# Ideality factor and interface-state density behind a thin layer

**Beside "the ideality factor gives the interface-state density".** The diode is a metal, an insulating layer of thickness $d$ and permittivity $\varepsilon_i$, and an n-type semiconductor of permittivity $\varepsilon_s$ with uniform donor density $N_d$. If the interface states fill according to the semiconductor Fermi level, then

$$n = 1+\frac{d}{\varepsilon_i}\left(\frac{\varepsilon_s}{W}+q^2D_s\right).$$

Here $W$ is the depletion width at the bias where $n$ is read, and $D_s$ is the number of interface states per area and per energy. To extract $D_s$ one therefore needs $d$, $W$ and both permittivities. The comments below supply the steps.

**Beside "apply a forward bias $V$".** Signs first. The charge $q$ is positive, and $V>0$ makes the metal positive relative to the semiconductor bulk. $V$ is the junction voltage, with any series-resistance drop already subtracted. The band bending $\psi>0$ is the potential of the bulk minus that of the semiconductor surface. The layer drop $\Delta$ is the potential of the surface minus that of the metal. Adding the two drops gives

$$\psi+\Delta = V_c - V,$$

where $V_c$ is a constant set by the materials and the doping. Hence $d\psi+d\Delta=-dV$: the bias is shared between semiconductor and layer.

**Beside "the current is thermionic".** Let $\zeta$ be the distance from the Fermi level up to the conduction band edge in the bulk. Take the electron quasi-Fermi level as flat from the bulk to the surface, and take Boltzmann occupation of the conduction band. At the surface the band edge then lies $\zeta+q\psi$ above the semiconductor Fermi level, so the electron flow into the metal is proportional to $e^{-(\zeta+q\psi)/kT}$.

The metal Fermi level lies $qV$ lower. At each energy the return flow has the same transmission, and its occupation is smaller by the factor $e^{-qV/kT}$. The net current density is

$$J = B\,e^{-(\zeta+q\psi)/kT}\left(1-e^{-qV/kT}\right).$$

The prefactor $B$, which includes the transmission of the layer, is taken as independent of bias. Image-force lowering is left out of the model.

**Beside "define $n$ from the slope".** The definition used here is

$$\frac1n=\frac{kT}{q}\,\frac{d}{dV}\ln\frac{J}{1-e^{-qV/kT}}.$$

Dividing by the bracket removes the return flow. What remains is $-q\psi/kT$ plus a constant, so

$$\frac1n=-\frac{d\psi}{dV}.$$

The ideality factor thus measures the fraction of a bias step that reaches the semiconductor. Inserting $-dV=d\psi+d\Delta$ gives

$$n=-\frac{dV}{d\psi}=1+\frac{d\Delta}{d\psi}.$$

The remaining task is to find how the layer drop changes with the band bending.

**Beside "by Gauss's law".** The field in the layer, counted positive towards the metal, starts on the positive charge at the semiconductor side. Let $Q_{sc}$ be the depletion charge and $Q_{ss}$ the interface-state charge, both per area. Then

$$\frac{\varepsilon_i}{d}\,\Delta = Q_{sc}+Q_{ss}+\text{constant}.$$

The constant collects charge fixed at the interface or inside the layer. Its contribution to $\Delta$ may depend on its position, but it does not change with bias and so drops out on differentiation:

$$\frac{d\Delta}{d\psi}=\frac{d}{\varepsilon_i}\left(\frac{dQ_{sc}}{d\psi}+\frac{dQ_{ss}}{d\psi}\right).$$

On the right, the $d$ in $d/\varepsilon_i$ is the thickness.

**Beside "the depletion region contributes $\varepsilon_s/W$".** In the depletion approximation the donors are ionised and uncompensated from the surface, $x=0$, to $x=W$. The field magnitude is $qN_d(W-x)/\varepsilon_s$, and its integral is the band bending:

$$\psi=\int_0^W\frac{qN_d(W-x)}{\varepsilon_s}\,dx=\frac{qN_dW^2}{2\varepsilon_s},\qquad Q_{sc}=qN_dW.$$

Therefore $dQ_{sc}=qN_d\,dW$ and $d\psi=(qN_dW/\varepsilon_s)\,dW$, which gives

$$\frac{dQ_{sc}}{d\psi}=\frac{\varepsilon_s}{W}.$$

**Beside "the states contribute $q^2D_s$".** Measure energies from the band edge at the surface, so that the interface levels stay fixed. The semiconductor Fermi level then sits at $E_F=-(\zeta+q\psi)$. With a density of levels $D(E)$ and Fermi occupation $f$, the number of trapped electrons per area is

$$N_{ss}=\int D(E)\,f(E-E_F)\,dE .$$

Its response to the Fermi level defines the density that enters the result:

$$D_s\equiv\frac{dN_{ss}}{dE_F}=\int D(E)\left(-\frac{\partial f}{\partial E}\right)dE .$$

The weight $-\partial f/\partial E$ is even about $E_F$ and integrates to one. If $D(E)$ is linear in $E$ over the range that carries this weight, then $D_s=D(E_F)$.

Whether the states are donors or acceptors changes $Q_{ss}=-qN_{ss}+\text{constant}$ through the constant alone. Since $dE_F=-q\,d\psi$,

$$\frac{dQ_{ss}}{d\psi}=-q\,D_s\,(-q)=q^2D_s .$$

Both signs are negative, so the term adds to $\varepsilon_s/W$. One factor $q$ converts a number into a charge, and the other converts a potential into an energy. Substituting both derivatives into $n=1+d\Delta/d\psi$ gives the stated result.

**Beside "if the states follow the semiconductor".** The condition decides where $D_s$ appears. Suppose instead that the states fill according to the metal Fermi level. That level lies $\zeta+q(\psi+V)$ below the surface band edge, so

$$dQ_{ss}=q^2D_s\,d(\psi+V)=-q^2D_s\,d\Delta ,$$

where $D_s$ is now evaluated at the metal Fermi level. Gauss's law becomes

$$\left(\frac{\varepsilon_i}{d}+q^2D_s\right)d\Delta=\frac{\varepsilon_s}{W}\,d\psi,
\qquad
n=1+\frac{\varepsilon_s/W}{\varepsilon_i/d+q^2D_s}.$$

Such states lower $n$. Since $D_s\ge0$, this case obeys the bound $n\le1+d\varepsilon_s/(\varepsilon_iW)$. A reading above the bound contradicts metal-controlled filling within the model.

**Beside "read $n$ from a straight line".** The result holds at one bias. Let a line through two points, $V_1<V_2$, define $1/\bar n=(\psi_1-\psi_2)/(V_2-V_1)$. Finite differences replace the derivatives. The depletion part is

$$\frac{qN_d(W_1-W_2)}{qN_d(W_1^2-W_2^2)/(2\varepsilon_s)}=\frac{2\varepsilon_s}{W_1+W_2}.$$

Thus $W$ is replaced by the mean of the two end widths, and $D_s$ by its average over the interval of $\psi$.

**Beside "solve for $D_s$".** Rearranging the local result gives

$$D_s=\frac1{q^2}\left[(n-1)\frac{\varepsilon_i}{d}-\frac{\varepsilon_s}{W}\right].$$

An error $\delta n$ in the ideality factor shifts $D_s$ by $\varepsilon_i\,\delta n/(q^2d)$. At fixed $n$ and $W$, the extracted density is linear in $\varepsilon_i/d$, so an error in the layer permittivity passes directly into it.

**Beside "for example, Pd on n-InP".** Let the oxide be 2 nm thick and let $n=$ 1.5 be read at 300 K and a forward bias of 0.2 V. The donor density is given as 10¹⁶ cm⁻³. The static dielectric constant of InP is 12.34 (compiled value, Rakita 2019). Two parameters are assumed: a relative permittivity of 4 for the oxide, and a band bending of 0.4 V at the reading.

1. The depletion width is $W=\sqrt{2\varepsilon_s\psi/(qN_d)}=$ 234 nm.
2. The depletion term contributes $d\varepsilon_s/(\varepsilon_iW)=$ 0.0264 to $n-1$.
3. The interface states must supply the remainder, $q^2D_sd/\varepsilon_i=$ 0.474.
4. The density is therefore $D_s=$ 5.23 × 10¹² eV⁻¹ cm⁻².

Metal-controlled filling would allow at most $n=$ 1.026 with these parameters. The reading exceeds this bound, so within the model it requires states that respond to the semiconductor Fermi level. The value of $D_s$ belongs to the model with its assumed oxide permittivity and band bending.

Which kind of filling can produce the reading, and at what density of states? The plot shows $n$ against $D_s$ for both kinds, with the oxide thickness fixed at 2 nm, its relative permittivity at 4, that of InP at 12.34 and the depletion width at 234 nm. With semiconductor-controlled filling, $n$ rises linearly and meets the reading at $D_s=$ 5.23 × 10¹² eV⁻¹ cm⁻², whereas with metal-controlled filling it starts at 1.026 and only falls.

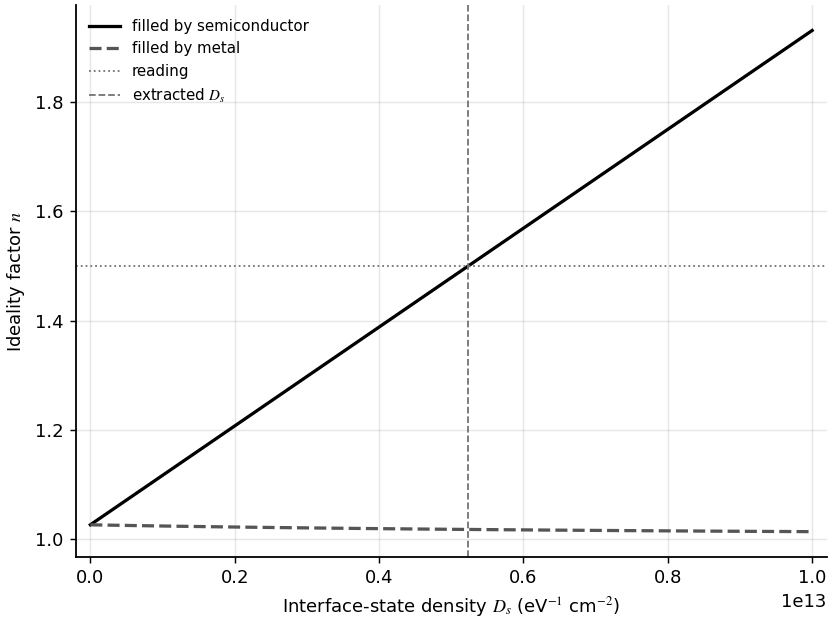

